# Phase diffusion and the Josephson current of a tunnelling tip

**Conventions.** Here $e>0$, $k$ is Boltzmann's constant, $T$ the temperature, and $\varphi$ the gauge-invariant phase difference. The junction energy is $-E_J\cos\varphi$, with $E_J=\hbar I_c/2e$. The current and the junction voltage are

$$I_J=I_c\sin\varphi ,\qquad V_J=\frac{\hbar}{2e}\frac{d\varphi}{dt}.$$

An ideal source of voltage $V$ feeds the junction through a series resistor $R$ at temperature $T$. The model has no junction capacitance (overdamped limit) and no quasiparticle current, and the resistor noise is classical and white. Angle brackets denote stationary averages.

## Problem 1. From the circuit to a phase distribution

Derive the equation of motion of $\varphi$ and the equation for its probability density $P(\varphi,t)$. Show that two dimensionless numbers fix the stationary state.

**Solution.** The source voltage divides between resistor and junction. With the Johnson–Nyquist voltage $\delta V$,

$$\frac{\hbar}{2e}\frac{d\varphi}{dt}=V-RI_c\sin\varphi+\delta V(t),\qquad \langle\delta V(t)\,\delta V(t')\rangle=2RkT\,\delta(t-t').$$

Multiplication by $2e/\hbar$ turns the noise term into $\eta=2e\,\delta V/\hbar$, whose correlation is $2D\,\delta(t-t')$ with

$$D=\left(\frac{2e}{\hbar}\right)^2RkT .$$

For a first-order equation with additive white noise, the density obeys the Fokker–Planck equation

$$\frac{\partial P}{\partial t}=-\frac{\partial}{\partial\varphi}\left[\left(\frac{2eV}{\hbar}-\frac{2eRI_c}{\hbar}\sin\varphi\right)P\right]+D\frac{\partial^2P}{\partial\varphi^2}.$$

Here $P$ is taken as $2\pi$-periodic and normalised over one period. Division by $D$ leaves

$$\frac1D\frac{\partial P}{\partial t}=-\frac{\partial}{\partial\varphi}\big[(v-\gamma\sin\varphi)P\big]+\frac{\partial^2P}{\partial\varphi^2},$$

$$v=\frac{V}{V_p},\qquad V_p=\frac{2eRkT}{\hbar},\qquad \gamma=\frac{E_J}{kT}=\frac{\hbar I_c}{2ekT}.$$

The stationary state therefore depends on $v$ and $\gamma$ alone. At $V=0$ the density $P\propto e^{\gamma\cos\varphi}$ makes the probability flux vanish. This is the Boltzmann distribution for the energy $-E_J\cos\varphi$, which confirms the value of $D$.

## Problem 2. The current for weak Josephson coupling

Find the dc current to leading order in $\gamma\ll1$.

**Solution.** Let $c_n=\langle e^{in\varphi}\rangle$, so that $c_0=1$. Multiply the stationary equation by $e^{in\varphi}$ and integrate over one period. The boundary terms cancel by periodicity, and

$$in\left[vc_n-\frac{\gamma}{2i}(c_{n+1}-c_{n-1})\right]-n^2c_n=0 .$$

For $n\geq1$, division by $n$ gives the recursion

$$(n-iv)\,c_n=\frac{\gamma}{2}\,(c_{n-1}-c_{n+1}).$$

The size of the moments follows from $|c_n|\leq1$ and $|n-iv|\geq n$. One use of the recursion gives $|c_n|\leq\gamma/n$ for $n\geq1$. A second use gives $c_n=O(\gamma^2)$ for $n\geq2$, and a third gives $c_n=O(\gamma^3)$ for $n\geq3$. Hence $c_2$ enters the equation for $c_1$ at order $\gamma^3$, and

$$c_1=\frac{\gamma}{2}\,\frac{1}{1-iv}+O(\gamma^3).$$

The mean sine is the imaginary part of $c_1$:

$$\langle\sin\varphi\rangle=\frac{\gamma}{2}\,\frac{v}{1+v^2}+O(\gamma^3).$$

The junction current is $I_c\sin\varphi$, so the dc current is $I=I_c\langle\sin\varphi\rangle$. Insert $\gamma$ and $v$, and use $\hbar/(4ekT)=R/(2V_p)$:

$$\boxed{\,I(V)=\frac{I_c^2R}{2}\,\frac{V}{V^2+V_p^2}\,}$$

This is the Ivanchenko–Zilberman current for $E_J\ll kT$. The variable $V$ is the source voltage. The average of the resistor noise is zero, so the mean junction voltage is $V-RI(V)$.

## Problem 3. The peak and its first correction

Find the maximum of $I(V)$ for $V>0$. Then find the first correction to its height in powers of $\gamma$.

**Solution.** Since $(1-v)^2\geq0$, the factor $v/(1+v^2)$ is at most $1/2$, with equality at $v=1$. The peak therefore lies at $V=V_p$, and

$$\boxed{\,I_{\max}=\frac{I_c^2R}{4V_p}=\frac{\hbar I_c^2}{8ekT}=\frac{\gamma I_c}{4}\,}$$

The resistance $R$ sets the position of the peak and cancels from its height.

For the correction, the recursion at $n=2$ gives

$$c_2=\frac{\gamma^2}{4(1-iv)(2-iv)}+O(\gamma^4).$$

Put this into the equation for $c_1$:

$$c_1=\frac{\gamma}{2(1-iv)}-\frac{\gamma^3}{8(1-iv)^2(2-iv)}+O(\gamma^5).$$

Its imaginary part is

$$\langle\sin\varphi\rangle=\frac{\gamma v}{2(1+v^2)}\left[1-\frac{\gamma^2(5-v^2)}{4(1+v^2)(4+v^2)}\right]+O(\gamma^5).$$

At $v=1$ the bracket equals $1-\gamma^2/10$. The correction also moves the maximum by an amount of order $\gamma^2$. The leading curve is flat at $v=1$, so this shift changes the height by a relative amount of order $\gamma^4$. Thus

$$I_{\max}=\frac{\hbar I_c^2}{8ekT}\left[1-\frac{\gamma^2}{10}+O(\gamma^4)\right].$$

## Problem 4. Critical current and normal resistance

The electrodes have gaps $\Delta_1,\Delta_2>0$ at temperature $T$. Both are isotropic spin-singlet BCS superconductors, joined by weak tunnelling with a momentum-independent matrix element. The normal resistance of the junction is $R_N$. For this case the Ambegaokar–Baratoff theory gives

$$I_cR_N=\frac{2\pi kT}{e}\,S,\qquad S=\sum_{n=0}^{\infty}\frac{\Delta_1\Delta_2}{\sqrt{(\omega_n^2+\Delta_1^2)(\omega_n^2+\Delta_2^2)}},\qquad \omega_n=(2n+1)\pi kT .$$

(a) Recover the equal-gap formula. (b) Bound $I_cR_N$ for unequal gaps. (c) Find how $I_{\max}$ depends on $R_N$. (d) Put $S$ in a form suited to calculation.

**Solution.** (a) Let $s_j=\Delta_j/(\pi kT)$. For $s_1=s_2=s$, the standard series

$$\sum_{n=0}^{\infty}\frac{1}{(2n+1)^2+s^2}=\frac{\pi}{4s}\tanh\frac{\pi s}{2}$$

gives $S=(\pi s/4)\tanh(\pi s/2)$. Therefore, for $\Delta_1=\Delta_2=\Delta$,

$$I_cR_N=\frac{\pi\Delta}{2e}\tanh\frac{\Delta}{2kT}.$$

(b) The identity

$$(\omega_n^2+\Delta_1^2)(\omega_n^2+\Delta_2^2)-(\omega_n^2+\Delta_1\Delta_2)^2=\omega_n^2(\Delta_1-\Delta_2)^2\geq0$$

shows that each term of $S$ is at most $\Delta_1\Delta_2/(\omega_n^2+\Delta_1\Delta_2)$. That is the equal-gap term for the geometric mean $\Delta_g=\sqrt{\Delta_1\Delta_2}$. Consequently

$$I_cR_N\leq\frac{\pi\Delta_g}{2e}\tanh\frac{\Delta_g}{2kT},$$

with equality for equal gaps.

(c) Substitution into the leading peak height gives

$$\boxed{\,I_{\max}=\frac{\pi^2\hbar kT\,S^2}{2e^3}\,\frac{1}{R_N^2}\,}$$

At fixed temperature and gaps, $I_{\max}$ scales as $R_N^{-2}$.

(d) For $2n+1\gg s_1,s_2$ the term of the series tends to $s_1s_2/(2n+1)^2$. Replace the sum of these terms from $n=M$ onward by the integral of $s_1s_2/(4x^2)$ from $x=M$ to infinity, which is the midpoint rule. Then

$$S\approx\sum_{n=0}^{M-1}\frac{s_1s_2}{\sqrt{[(2n+1)^2+s_1^2][(2n+1)^2+s_2^2]}}+\frac{s_1s_2}{4M}.$$

## Problem 5. A Pb tip on an iron telluride selenide crystal

A Pb tip faces a crystal of composition FeTe$_{0.55}$Se$_{0.45}$ at $T=2$ K. Model the contact by the junction of Problem 4, with assumed gaps $\Delta_1=1.3$ meV in the tip and $\Delta_2=1.5$ meV in the crystal. The series resistance is an assumed $R=50$ Ω. The tip height is set so that $R_N$ is 0.5, 1 or 2 MΩ, while the gaps and $R$ stay fixed.

(a) Find $I_cR_N$ and $V_p$. (b) Tabulate the peak current and check that $\gamma$ is small. (c) Find the current at $V=10$ µV for $R_N=1$ MΩ. (d) A made-up reading at $R_N=1$ MΩ gives a peak of 10 pA. Find the critical current and the product $I_cR_N$ that it implies.

**Solution.** (a) The scaled gaps are $s_1=2.40$ and $s_2=2.77$. With $M=200$ the series gives $S=2.02$, so

$$I_cR_N=\frac{2\pi kT}{e}S=2.19\ \text{mV}.$$

The geometric-mean bound is 2.1922 mV, and the product to the same number of figures is 2.1893 mV. The peak lies at the source voltage

$$V_p=\frac{2eRkT}{\hbar}=4.20\ \text{µV}.$$

(b) Division by $R_N$ gives $I_c$. Then $\gamma=\hbar I_c/(2ekT)$ and $I_{\max}=\gamma I_c/4$ give the other columns.

| $R_N$ (MΩ) | $I_c$ (nA) | $\gamma$ | $I_{\max}$ (pA) |
|---|---|---|---|
| 0.5 | 4.38 | 0.0522 | 57.1 |
| 1 | 2.19 | 0.0261 | 14.3 |
| 2 | 1.09 | 0.0130 | 3.57 |

Each doubling of $R_N$ divides the peak current by four. The largest $\gamma$ in the table is below one tenth. There the first correction lowers the peak by the fraction $\gamma^2/10=2.7 \times 10^{-4}$, so the weak-coupling formula applies to all three rows.

The plot below shows the leading-order current $I(V)$ against the source voltage for the three values of $R_N$, with $T=2$ K, $R=50$ Ω, $\Delta_1=1.3$ meV and $\Delta_2=1.5$ meV held fixed. All three curves peak at the same voltage $V_p=4.20$ µV, while the height of the peak falls as $R_N$ grows.

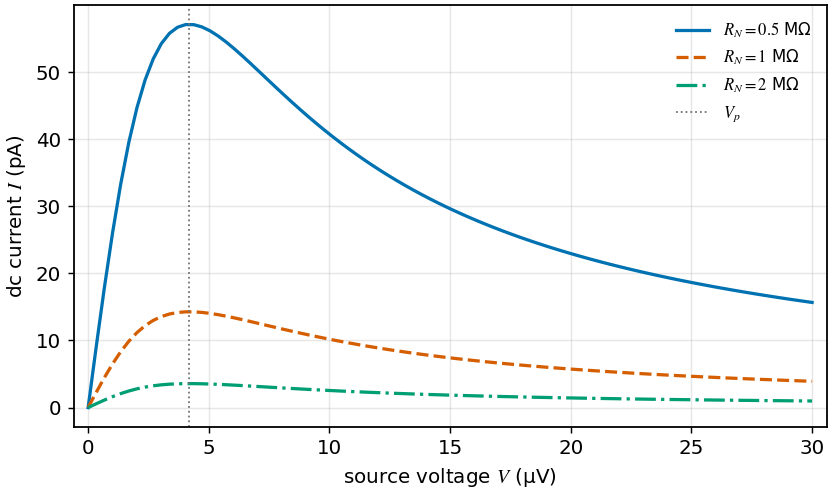

(c) The source voltage lies above $V_p$, on the falling side of the peak:

$$I=\frac{I_c^2R}{2}\,\frac{V}{V^2+V_p^2}=10.2\ \text{pA}.$$

(d) Inversion of the peak formula gives

$$I_c=\sqrt{\frac{8ekT\,I_{\max}}{\hbar}}=1.83\ \text{nA},\qquad I_cR_N=1.83\ \text{mV}.$$

This product is smaller than the model value in (a). Because $I_{\max}\propto I_c^2$, the ratio of the two products is the square root of the ratio of the peak currents, 0.837.